# Spectral weight of a supercell state on a primitive wave vector

## 1. Conventions and claim

A primitive lattice has vectors $\mathbf r$, basis $\mathbf a_i$ and cell volume $\Omega$. A supercell lattice has vectors $\mathbf R$ and basis $\mathbf A_i=\sum_j M_{ij}\mathbf a_j$, where $M$ is a nonsingular integer matrix. The supercell volume is $N\Omega$ with $N=|\det M|$. Primitive lattice vectors that differ by some $\mathbf R$ form a class. There are $N$ classes, and $\mathbf r_0=0,\mathbf r_1,\dots,\mathbf r_{N-1}$ are one representative of each. Reciprocal vectors are written $\mathbf g$ for the primitive lattice and $\mathbf G$ for the supercell lattice. Every $\mathbf g$ is also a $\mathbf G$.

Translations act as

$$[T(\mathbf r)\psi](\mathbf x)=\psi(\mathbf x+\mathbf r).\tag{1}$$

The one-electron Hamiltonian $H$ commutes with every $T(\mathbf R)$. Its eigenstate $|\mathbf Km\rangle$, with band index $m$ and wave function $\psi$, lies in the space $\mathcal S_{\mathbf K}$ of functions obeying $T(\mathbf R)\psi=e^{i\mathbf K\cdot\mathbf R}\psi$. Scalar products are integrals over one supercell (SC), and $\langle\psi|\psi\rangle=1$. The product $\phi^*\psi$ of two functions of $\mathcal S_{\mathbf K}$ has the supercell period, so its integral does not depend on where the cell is placed. Hence each $T(\mathbf r)$ is unitary on $\mathcal S_{\mathbf K}$. For spinors, products and squared moduli include a sum over the spin components, on which $T$ does not act.

For $\mathbf q=\mathbf K+\mathbf G$ the plane-wave coefficients are

$$C(\mathbf q)=\frac1{\sqrt{N\Omega}}\int_{\rm SC}e^{-i\mathbf q\cdot\mathbf x}\psi(\mathbf x)\,d^3x.\tag{2}$$

Let $\mathbf k=\mathbf K+\mathbf G_0$, with $\mathbf G_0$ a supercell reciprocal vector. Let $\mathcal V_{\mathbf k}$ be the subspace of $\mathcal S_{\mathbf K}$ on which $T(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}$ for every $\mathbf r$. Wave vectors that differ by some $\mathbf g$ define the same subspace and count as one value of $\mathbf k$. The **spectral weight** $W(\mathbf k)$ of $|\mathbf Km\rangle$ is defined as the squared norm of its orthogonal projection on $\mathcal V_{\mathbf k}$.

**To be shown:**

$$W(\mathbf k)=\sum_{\mathbf g}|C(\mathbf k+\mathbf g)|^2=\frac1N\sum_{j=0}^{N-1}e^{-i\mathbf k\cdot\mathbf r_j}\langle\mathbf Km|T(\mathbf r_j)|\mathbf Km\rangle.\tag{3}$$

- **(a)** There are $N$ values of $\mathbf k$, and their weights sum to 1.
- **(b)** In a perfect crystal, meaning that $H$ commutes with every $T(\mathbf r)$, a state that is nondegenerate within $\mathcal S_{\mathbf K}$ has weight 1 on one $\mathbf k$ and 0 on the others.

## 2. First derivation: plane waves and geometric series

**Step 1. Expand the state.** The plane waves $e^{i(\mathbf K+\mathbf G)\cdot\mathbf x}/\sqrt{N\Omega}$ are a complete orthonormal set in $\mathcal S_{\mathbf K}$. Therefore

$$\psi(\mathbf x)=\frac1{\sqrt{N\Omega}}\sum_{\mathbf G}C(\mathbf K+\mathbf G)\,e^{i(\mathbf K+\mathbf G)\cdot\mathbf x},\qquad\sum_{\mathbf G}|C(\mathbf K+\mathbf G)|^2=1.\tag{4}$$

**Step 2. Sort the wave vectors.** By the Smith normal form theorem, integer changes of basis with determinant $\pm1$ in the two lattices make $M$ diagonal. In these bases $\mathbf A_i=N_i\mathbf a_i$ with positive integers $N_i$, and $N=N_1N_2N_3$. If $\mathbf b_i\cdot\mathbf a_j=2\pi\delta_{ij}$, the supercell reciprocal basis is $\mathbf b_i/N_i$. Choose

$$\mathbf r_j=\sum_ip_i\mathbf a_i,\qquad\mathbf G_0=\sum_i\frac{l_i}{N_i}\mathbf b_i,\qquad p_i,\,l_i=0,\dots,N_i-1.\tag{5}$$

Dividing the $i$th integer coordinate of any $\mathbf G$ by $N_i$, with remainder $l_i$, writes it in a unique way as $\mathbf G_0+\mathbf g$. The wave vectors in (4) thus fall into $N$ disjoint families $\mathbf k+\mathbf g$.

**Step 3. Identify the weight.** The operator $T(\mathbf r)$ multiplies the coefficient $C(\mathbf q)$ by $e^{i\mathbf q\cdot\mathbf r}$. This factor equals $e^{i\mathbf k\cdot\mathbf r}$ for all $\mathbf r$ precisely when $\mathbf q-\mathbf k$ is a primitive reciprocal vector. Since Fourier coefficients are unique, $\mathcal V_{\mathbf k}$ is spanned by the plane waves of the family $\mathbf k+\mathbf g$. Projection keeps these terms of (4) and deletes the rest, so

$$W(\mathbf k)=\sum_{\mathbf g}|C(\mathbf k+\mathbf g)|^2.\tag{6}$$

Summing (6) over the $N$ families gives the norm in (4), which proves (a).

**Step 4. Compute the overlap with a translated copy.** Orthonormality and $e^{i\mathbf g\cdot\mathbf r}=1$ give

$$\langle\psi|T(\mathbf r)|\psi\rangle=\sum_{\mathbf G}|C(\mathbf K+\mathbf G)|^2e^{i(\mathbf K+\mathbf G)\cdot\mathbf r}=\sum_{\mathbf k'}W(\mathbf k')\,e^{i\mathbf k'\cdot\mathbf r}.\tag{7}$$

The regrouping is allowed because the series converges absolutely by (4).

**Step 5. Invert.** With the choice (5), the sum over the $\mathbf r_j$ factorises:

$$\frac1N\sum_je^{i(\mathbf k'-\mathbf k)\cdot\mathbf r_j}=\prod_{i=1}^3\frac1{N_i}\sum_{p=0}^{N_i-1}z_i^{\,p},\qquad z_i=e^{2\pi i(l_i'-l_i)/N_i}.\tag{8}$$

If $l_i'=l_i$, then $z_i=1$ and the factor is 1. Otherwise $z_i\ne1$ and $z_i^{N_i}=1$, so the geometric series $(1-z_i^{N_i})/(1-z_i)$ vanishes. The product is $\delta_{\mathbf k\mathbf k'}$. Multiplying (7) at $\mathbf r=\mathbf r_j$ by $e^{-i\mathbf k\cdot\mathbf r_j}/N$ and summing over $j$ therefore leaves $W(\mathbf k)$, which is the second form in (3). Other representatives give the same sum, because $e^{i(\mathbf k'-\mathbf k)\cdot\mathbf R}=1$.

**Step 6. Perfect crystal.** Between plane waves $\mathbf q$ and $\mathbf q'$, the condition $[T(\mathbf r),H]=0$ reads

$$\left(e^{i\mathbf q\cdot\mathbf r}-e^{i\mathbf q'\cdot\mathbf r}\right)H_{\mathbf q\mathbf q'}=0.$$

Thus $H_{\mathbf q\mathbf q'}$ vanishes between different families, and the matrix splits into $N$ blocks. Each nonzero block component of an eigenvector is itself an eigenvector with the same energy. Two such components would be two orthogonal states of that energy. A nondegenerate state therefore lies in a single block, which proves (b).

## 3. Second derivation: projection on an irreducible representation

**Step 1. Find a finite group.** On $\mathcal S_{\mathbf K}$ define

$$U(\mathbf r)=e^{-i\mathbf K\cdot\mathbf r}\,T(\mathbf r).$$

These operators are unitary and satisfy $U(\mathbf r)U(\mathbf r')=U(\mathbf r+\mathbf r')$ and $U(\mathbf R)=1$. So $U$ takes one value on each class. It is a unitary representation of the quotient $Q$ of the primitive translation group by the supercell translation group. The group $Q$ is abelian and has order $N$.

**Step 2. List the irreducible representations.** A finite abelian group of order $N$ has $N$ irreducible representations, each of dimension one. A character of $Q$ is fixed by its three phases on the $\mathbf a_i$, so it has the form $\chi(\mathbf r)=e^{i\mathbf G_0\cdot\mathbf r}$ for some real vector $\mathbf G_0$. The requirement $\chi(\mathbf R)=1$ makes $\mathbf G_0$ a supercell reciprocal vector. Two such vectors give the same character precisely when they differ by some $\mathbf g$.

The characters $\chi_{\mathbf k}$ are thus labelled by the values of $\mathbf k=\mathbf K+\mathbf G_0$, which must be $N$ in number. The condition $U(\mathbf r)\phi=\chi_{\mathbf k}(\mathbf r)\phi$ is the same as $T(\mathbf r)\phi=e^{i\mathbf k\cdot\mathbf r}\phi$. Hence $\mathcal V_{\mathbf k}$ is the subspace that transforms by the representation $\mathbf k$ of the primitive translations.

**Step 3. Build the projector.** Define

$$P_{\mathbf k}=\frac1N\sum_j\chi_{\mathbf k}^*(\mathbf r_j)\,U(\mathbf r_j)=\frac1N\sum_je^{-i\mathbf k\cdot\mathbf r_j}\,T(\mathbf r_j).\tag{9}$$

Each term is independent of the representative chosen. Three properties follow.

1. Adding a fixed $\mathbf r$ permutes the classes. Relabelling the sum gives $U(\mathbf r)P_{\mathbf k}=\chi_{\mathbf k}(\mathbf r)P_{\mathbf k}$, so $P_{\mathbf k}$ maps into $\mathcal V_{\mathbf k}$.
2. On $\mathcal V_{\mathbf k}$ each of the $N$ terms acts as $1/N$, so $P_{\mathbf k}$ is the identity there. With the first property, $P_{\mathbf k}^2=P_{\mathbf k}$.
3. Taking the adjoint replaces $\mathbf r_j$ by $-\mathbf r_j$, which also permutes the classes. So $P_{\mathbf k}^\dagger=P_{\mathbf k}$.

Therefore $P_{\mathbf k}$ is the orthogonal projector on $\mathcal V_{\mathbf k}$, and

$$W(\mathbf k)=\|P_{\mathbf k}\psi\|^2=\langle\psi|P_{\mathbf k}|\psi\rangle.\tag{10}$$

Inserting (9) gives the second form in (3).

**Step 4. Sum rule and perfect crystal.** The orthogonality theorem for the columns of a character table gives $\sum_{\mathbf k}\chi_{\mathbf k}^*(\mathbf r_j)=N\delta_{j0}$. Hence $\sum_{\mathbf k}P_{\mathbf k}=U(0)=1$, and (10) gives (a).

In a perfect crystal $H$ commutes with $P_{\mathbf k}$, so $P_{\mathbf k}\psi$ is zero or an eigenvector with the energy of $\psi$. Without degeneracy, $P_{\mathbf k}\psi=\lambda\psi$. Idempotence requires $\lambda^2=\lambda$, so $W=\lambda$ is 0 or 1. By (a), one value of $\mathbf k$ carries the 1, which proves (b).

For a degenerate level of a perfect crystal, $P_{\mathbf k}$ still maps the level into itself. The weights on $\mathbf k$, summed over an orthonormal basis of the level, equal the trace of a projector and hence an integer. The separate weights can be fractional.

**Step 5. Recover the Fourier form.** Put $\phi=P_{\mathbf k}\psi$. The function $e^{-i\mathbf k\cdot\mathbf x}\phi$ has the primitive period. Parseval's theorem on one primitive cell (PC) gives

$$\|\phi\|^2=N\int_{\rm PC}|\phi|^2d^3x=\frac N\Omega\sum_{\mathbf g}|I_{\mathbf g}|^2,\qquad I_{\mathbf g}=\int_{\rm PC}e^{-i(\mathbf k+\mathbf g)\cdot\mathbf x}\phi(\mathbf x)\,d^3x.\tag{11}$$

Insert (9) and use $e^{-i\mathbf g\cdot\mathbf r_j}=1$:

$$I_{\mathbf g}=\frac1N\sum_j\int_{\rm PC}e^{-i(\mathbf k+\mathbf g)\cdot(\mathbf x+\mathbf r_j)}\psi(\mathbf x+\mathbf r_j)\,d^3x=\sqrt{\frac\Omega N}\;C(\mathbf k+\mathbf g).$$

The last equality uses (2): the $N$ shifted primitive cells together form a unit cell of the supercell lattice, and the integrand has the supercell period. Equation (11) becomes $\|\phi\|^2=\sum_{\mathbf g}|C(\mathbf k+\mathbf g)|^2$, the first form in (3).

## 4. What each route assumes

**Both routes** assume that $M$ is an integer matrix and that the state is normalised and has a definite $\mathbf K$. For (3) and (a), neither uses any primitive periodicity of $H$. The primitive lattice is a chosen reference, and the weights refer to that choice. For (b), both add commutation of $H$ with the primitive translations and nondegeneracy within $\mathcal S_{\mathbf K}$. The latter excludes equal energies at two different $\mathbf k$ that fold onto $\mathbf K$.

Both use convention (1). If $T(\mathbf r)$ is defined instead by $\psi(\mathbf x-\mathbf r)$, replacing each $\mathbf r_j$ by $-\mathbf r_j$ shows that the phase in (3) becomes $e^{+i\mathbf k\cdot\mathbf r_j}$.

**The first route** assumes from the start that the state is a square-integrable function of position with a complete plane-wave expansion on the supercell. It counts the wave vectors by the Smith normal form and inverts (7) by geometric series. It uses no representation theory.

**The second route** assumes a unitary action of the primitive translations in which each supercell translation is the scalar $e^{i\mathbf K\cdot\mathbf R}$. It uses the number and the orthogonality of the characters of a finite abelian group. Its Steps 1 to 4 use no basis, so they hold in any Hilbert space with such an action, including a space of localised orbitals that are translates of one another. Functions of position and Parseval's theorem enter in its Step 5.

## 5. Both routes applied to a model (Si)₆(Ge)₄ superlattice

**Geometry.** Assume that all atoms occupy one undistorted diamond lattice of cubic constant $a$, with

$$\mathbf a_1=\tfrac a2(1,1,0),\qquad\mathbf a_2=\tfrac a2(1,-1,0),\qquad\mathbf a_3=\tfrac a2(1,0,1).$$

Each step $\mathbf a_3$ advances by two (001) atomic layers, called a bilayer. A period of ten layers has the basis $\mathbf a_1,\mathbf a_2,5\mathbf a_3$, so $N=5$. The wave vectors that fold onto $\mathbf K=0$ are

$$\mathbf k_l=\frac{2\pi}a\left(0,0,\frac{2l}5\right),\qquad\theta_l=\mathbf k_l\cdot\mathbf a_3=\frac{2\pi l}5,\qquad l=0,\pm1,\pm2.$$

**Model.** Assume one conduction orbital per primitive cell, the orbitals being orthonormal translates of one another. At zero in-plane wave vector a state has one amplitude $c_j$ per bilayer. At $\mathbf K=0$ these obey $c_{j+5}=c_j$, and $T(\mathbf a_3)$ replaces $c_j$ by $c_{j+1}$. The energy zero is a valence state $|v\rangle$, assumed to remain a primitive Bloch state with $\mathbf k=0$. The reference conduction band is taken as

$$E(\theta)=E_\Delta+B(\cos\theta-\cos\theta_\Delta)^2,\qquad B=\frac{E_\Gamma-E_\Delta}{(1-\cos\theta_\Delta)^2}.\tag{12}$$

For $E_\Delta$ and $E_\Gamma$ take the compiled fundamental and direct gaps of Si, 1.12 eV (Wing 2021) and 3.35 eV (Tiago 2004). The valley position is assumed to be $\theta_\Delta/\pi$ = 0.8, so the two minima coincide with $l=\pm2$. The Ge bilayers, $j=\pm2$, are raised by an assumed offset $V$ = 0.3 eV. All results below belong to this model.

**By the first route.** The Bloch state $|l\rangle$ has amplitudes $e^{i\theta_lj}/\sqrt5$ and consists of plane waves of the family $\mathbf k_l+\mathbf g$. For $\psi=\sum_ld_l|l\rangle$, equation (6) gives $W(\mathbf k_l)=|d_l|^2$. The $d_l$ form an eigenvector of

$$H_{ll'}=E(\theta_l)\,\delta_{ll'}+u_{l-l'},\qquad u_s=\frac{2V}5\cos\frac{4\pi s}5,\tag{13}$$

where $u_s$ is the discrete Fourier transform of the offset on the two Ge bilayers.

**By the second route.** Expanding (12) gives $E=\varepsilon+2t_1\cos\theta+2t_2\cos2\theta$. This is a chain with

- site energy $\varepsilon=E_\Delta+B(\tfrac12+\cos^2\theta_\Delta)$ = 1.91 eV,
- first-neighbour hopping $t_1=-B\cos\theta_\Delta$ = 0.551 eV,
- second-neighbour hopping $t_2=B/4$ = 0.170 eV.

Add $V$ on the Ge sites and diagonalise the ring of five sites. For a real normalised eigenvector the overlaps $S_p=\langle\psi|T(p\mathbf a_3)|\psi\rangle=\sum_jc_jc_{j+p}$ satisfy $S_{5-p}=S_p$, so (3) becomes

$$W(\mathbf k_l)=\tfrac15\left(1+2S_1\cos\theta_l+2S_2\cos2\theta_l\right).\tag{14}$$

The lowest state lies at 1.138 eV and has $S_1$ = −0.80462 and $S_2$ = 0.30553. The second lies at 1.313 eV and has $S_1$ = −0.77361 and $S_2$ = 0.27361.

| State and route | $W(\mathbf k_0)$ | $W(\mathbf k_{\pm1})$, each | $W(\mathbf k_{\pm2})$, each |
|---|---|---|---|
| lowest, first route | 3.63 × 10⁻⁴ | 0.00167 | 0.4981 |
| lowest, second route | 3.63 × 10⁻⁴ | 0.00167 | 0.4981 |
| second, first route | 0 | 0.0158 | 0.4842 |
| second, second route | 0 | 0.0158 | 0.4842 |

The routes agree, and the five weights of each state sum to 1. The chain is symmetric under $j\to-j$, which sends $l$ to $-l$. The lowest state is even. The second is odd, which forces $d_0=0$.

**Small offset.** At $V=0$ the states $(|2\rangle\pm|{-2}\rangle)/\sqrt2$ are degenerate eigenstates of a perfect crystal with weights $\tfrac12$ and $\tfrac12$. This shows that (b) needs its condition of nondegeneracy. To first order in $V$ their energies are $E_\Delta+u_0\pm u_4$. Since $u_4<0$ for $V>0$, the even state is the lower one. Its matrix element with $|0\rangle$ is $\sqrt2\,u_2$, so first-order perturbation theory gives $d_0=-\sqrt2\,u_2/(E_\Gamma-E_\Delta)$ and

$$W(\mathbf k_0)=\frac8{25}\cos^2\!\left(\frac{2\pi}5\right)\frac{V^2}{(E_\Gamma-E_\Delta)^2}+O(V^3).\tag{15}$$

The spectral weights $W(\mathbf k_l)$ of the lowest state are plotted against the offset $V$ on logarithmic axes, with $E_\Delta$ = 1.12 eV, $E_\Gamma$ = 3.35 eV and $\theta_\Delta/\pi$ = 0.8 held fixed. Each valley $\mathbf k_{\pm2}$ keeps a weight close to $\tfrac12$, while the weights on $\mathbf k_0$ and $\mathbf k_{\pm1}$ grow as $V^2$ at first and then more slowly. The leading term of (15) therefore overestimates $W(\mathbf k_0)$ at larger offsets: at the assumed $V$ = 0.3 eV it gives 5.53 × 10⁻⁴, against 3.63 × 10⁻⁴ from the full diagonalisation.

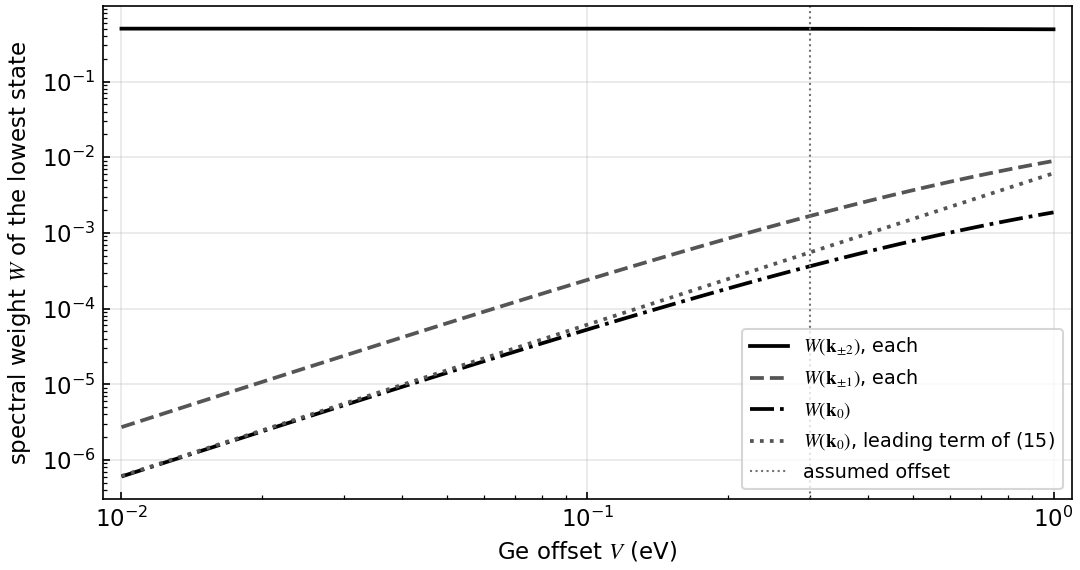

**Selection rule.** Assume that the optical operator of the model is a component $\hat p$ of the momentum. This operator commutes with every translation and hence with the projector $P_0$ on $\mathbf k=0$. Because $P_0|v\rangle=|v\rangle$,

$$\langle v|\hat p|\psi\rangle=\langle v|\hat pP_0|\psi\rangle=d_0\langle v|\hat p|0\rangle,\qquad|\langle v|\hat p|\psi\rangle|^2=W(\mathbf k_0)\,|\langle v|\hat p|0\rangle|^2.$$

Assume that the direct transition of the reference crystal is allowed, $\langle v|\hat p|0\rangle\ne0$. The transition to the second state is then forbidden by its zero weight, while that to the lowest state has 3.63 × 10⁻⁴ times the squared matrix element of the direct transition. The model's gap at $\mathbf K=0$ is **pseudo-direct**: it joins two states of the same supercell wave vector, but a fraction 0.996 of the conduction state belongs to the folded valleys $\mathbf k_{\pm2}$, which contribute nothing to the matrix element.